**Precursor diffusivity in a mixed carrier gas: GaCl in N₂ and H₂**

A dilute precursor i in a carrier mixture obeys Fick's law with one effective diffusivity D_i, given by

1/D_i = Σ_j y_j/D_ij.

Here y_j is the mole fraction of species j within the carrier, and D_ij is the binary diffusivity of the pair i, j. The derivation starts from the Stefan–Maxwell equations and is then applied to a model of hydride epitaxy of GaN, with GaCl as precursor i, N₂ as carrier 1 and H₂ as carrier 2.

**1. Premises and conventions**

(a) The gas is ideal, with uniform temperature T and pressure p. Its total number density n = p/(k_B T) is therefore uniform. Thermal diffusion and external forces are left out of the model.

(b) x_i is the mole fraction of the precursor and x_j that of carrier j. They satisfy x_i + Σ_j x_j = 1, where Σ_j runs over the carriers. The carrier composition is y_j = x_j/(1 − x_i), so that Σ_j y_j = 1.

(c) N_i and N_j are molecular fluxes relative to the reactor, in molecules per area and time. The coordinate z runs from the gas stream, z = 0, to the growing surface, z = δ. A positive flux points towards the surface.

(d) The fluxes obey the Stefan–Maxwell equations. For each species a, with the sum over all other species b,

dx_a/dz = Σ_b (x_a N_b − x_b N_a)/(n D_ab).

The binary diffusivities are positive, symmetric (D_ab = D_ba) and independent of composition.

(e) The layer 0 < z < δ is planar and steady, and no reaction takes place within it. The surface consumes the precursor but neither takes up nor releases a carrier.

Conservation of molecules and premise (e) give dN_i/dz = 0 and dN_j/dz = 0. Each flux is thus uniform in z. Since N_j = 0 at the surface, N_j = 0 throughout the layer, for every carrier separately.

**2. The local flux law**

Write the Stefan–Maxwell equation for the precursor and set N_j = 0:

dx_i/dz = Σ_j (x_i · 0 − x_j N_i)/(n D_ij) = −(N_i/n) Σ_j x_j/D_ij.

Solve for the flux and insert x_j = (1 − x_i) y_j:

N_i = −n (dx_i/dz) / [(1 − x_i) Σ_j y_j/D_ij].

This has the form of Fick's law, but the coefficient still contains x_i and the local carrier composition. Two things remain to be shown for a dilute precursor: that the factor 1 − x_i tends to 1, and that y_j tends to its value in the gas stream.

**3. The carrier profiles**

In the equation for carrier j, all terms that couple it to another carrier vanish, because both fluxes in them are zero. The term with the precursor remains:

dx_j/dz = x_j N_i/(n D_ij).

Since N_i is uniform, integration gives

x_j(z) = x_j(0) exp[N_i z/(n D_ij)].

Let x_b be the precursor fraction at z = 0 and x_s that at z = δ, with x_b ≥ x_s ≥ 0. From here on, y_j without an argument denotes the carrier composition at z = 0, so x_j(0) = (1 − x_b) y_j. Summing the carrier fractions at the surface gives

1 − x_s = (1 − x_b) Σ_j y_j exp[N_i δ/(n D_ij)].   (A)

If two binary diffusivities differ, their exponentials differ as well. The carrier composition then varies across the layer whenever N_i is nonzero. Zero carrier flux and a uniform carrier composition are therefore compatible in the dilute limit, which is taken next.

**4. The dilute limit**

Define D_i by 1/D_i = Σ_j y_j/D_ij, with the composition at z = 0, and set

t = N_i δ/(n D_i).

For x_b ≥ x_s, relation (A) requires t ≥ 0, because its sum of exponentials must be at least 1. The inequality exp(v) ≥ 1 + v, applied to each term of (A), gives

1 − x_s ≥ (1 − x_b)(1 + t), hence 0 ≤ t ≤ (x_b − x_s)/(1 − x_b).

As x_b → 0, the right-hand side tends to zero, and so does t. Each exponent in the carrier profiles is at most t D_i/D_ij, with D_i/D_ij fixed. All exponentials therefore tend to 1, and the carrier composition tends to y_j everywhere in the layer. The precursor fraction does not exceed x_b, so 1 − x_i tends to 1 too. The local law of section 2 becomes

N_i = −n D_i dx_i/dz, with 1/D_i = Σ_j y_j/D_ij.

This is the stated result. In the same limit x_j tends to y_j, so the sum may equally be written with x_j. Integration across the layer gives the flux

N_i = n D_i (x_b − x_s)/δ.

The structure is that of resistances in series. Each carrier contributes a drag proportional to y_j/D_ij, and the drags add.

**5. Two extensions**

*A carrier that flows.* Let all carriers move with a common velocity u, so that N_j = n x_j u. Each numerator in the precursor equation is then

x_i N_j − x_j N_i = −x_j (N_i − n x_i u).

The bracket is the precursor flux relative to the carrier. It takes the place of N_i in section 2. For x_i → 0 at carrier composition y_j this gives

N_i = n x_i u − n D_i dx_i/dz.

The first term is convection, and the diffusivity in the second is unchanged.

*A surface that returns hydrogen.* Replace the last part of premise (e) by N_2 = −ν N_i, where ν is a fixed number of H₂ molecules released per GaCl consumed, and keep N_1 = 0. The precursor equation becomes

dx_i/dz = −(N_i/n) [x_1/D_i1 + x_2/D_i2 + ν x_i/D_i2].

The added term is proportional to x_i and vanishes from the bracket as x_i → 0. At a point where the carrier composition is y_j, the bracket tends to the same 1/D_i.

**6. The first correction to the dilute flux**

Relation (A) also shows how the flux departs from the dilute formula. Take a surface that consumes every arriving precursor molecule, in the sense x_s = 0. Then (A) reads

x_b = 1 − 1/E, with E = Σ_j y_j exp(t D_i/D_ij).

Expand E to second order in t. The linear coefficient is D_i Σ_j y_j/D_ij = 1, so

E = 1 + t + β t²/2 + …, with β = D_i² Σ_j y_j/D_ij².

Hence 1/E = 1 − t + (1 − β/2) t² + …, and

x_b = t − (1 − β/2) t² + ….

Inverting this series gives t = x_b + (1 − β/2) x_b² + …. Since the dilute formula corresponds to t = x_b,

N_i = (n D_i x_b/δ) [1 + (1 − β/2) x_b + …].

The relative correction is of first order in the precursor fraction.

**7. Why the diffusivities themselves must not be averaged**

Compare D_i with the linear mean D_lin = y_1 D_i1 + y_2 D_i2 for two carriers. Multiplying out and using y_1 + y_2 = 1,

D_lin/D_i = (y_1 D_i1 + y_2 D_i2)(y_1/D_i1 + y_2/D_i2)
= y_1² + y_2² + y_1 y_2 (D_i1/D_i2 + D_i2/D_i1)
= 1 + y_1 y_2 (D_i1 − D_i2)²/(D_i1 D_i2).

The last term is positive when both carriers are present and their diffusivities differ. The linear mean then overestimates the diffusivity, and with it the dilute flux, by this factor.

**8. Numerical illustration: GaCl in N₂ and H₂**

Consider a model layer above a GaN surface at T = 1300 K and p = 100000 Pa. The carrier contains a mole fraction y_2 = 0.4 of H₂, and the rest is N₂. The GaCl fraction in the gas stream is x_b = 0.01.

The model uses these assumed parameters:

- binary diffusivity of GaCl in N₂ at this T and p: D_i1 = 1.5 cm²/s
- binary diffusivity of GaCl in H₂ at this T and p: D_i2 = 7 cm²/s
- layer thickness: δ = 5 mm
- precursor fraction at the surface: x_s = 0

The carriers are at rest in the layer, and the surface exchanges no carrier, as in premise (e).

*Step 1: effective diffusivity.* The two drag terms are

y_1/D_i1 = 0.400 s/cm² and y_2/D_i2 = 0.0571 s/cm².

Their sum is 1/D_i = 0.457 s/cm², so D_i = 2.19 cm²/s. Nitrogen supplies 87.5 percent of the total drag.

*Step 2: flux.* The number density is n = p/(k_B T) = 5.57 × 10¹⁸ cm⁻³. The dilute formula gives

N_i = n D_i x_b/δ = 2.44 × 10¹⁷ molecules/(cm² s).

*Step 3: check against the full relation.* Solving (A) numerically for t, without the dilute limit, gives N_i = 2.4459 × 10¹⁷ molecules/(cm² s), against 2.4375 × 10¹⁷ from the dilute formula. The full flux is higher by 0.34 percent. The first correction of section 6, with β = 1.32, predicts 0.34 percent.

*Step 4: cost of the wrong average.* The linear mean would be D_lin = 3.70 cm²/s. It would overestimate the dilute GaCl flux by a factor of 1.69.

The plot below shows D_i and the linear mean D_lin against the H₂ fraction y_2 of the carrier, with D_i1 = 1.5 cm²/s and D_i2 = 7 cm²/s held fixed. The two agree only in the pure carriers. In every mixture D_i lies below the straight line of the linear mean, and it rises most steeply towards pure H₂.

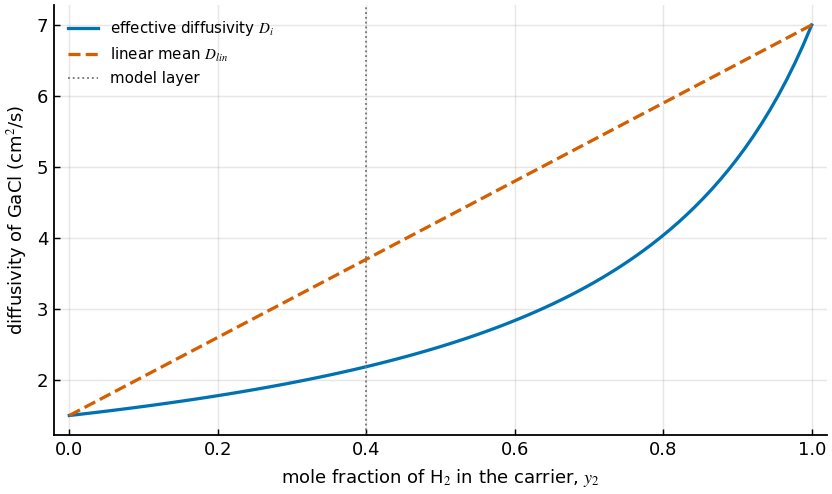

For this model layer, the diffusivity to enter in the transport calculation is D_i = 2.19 cm²/s.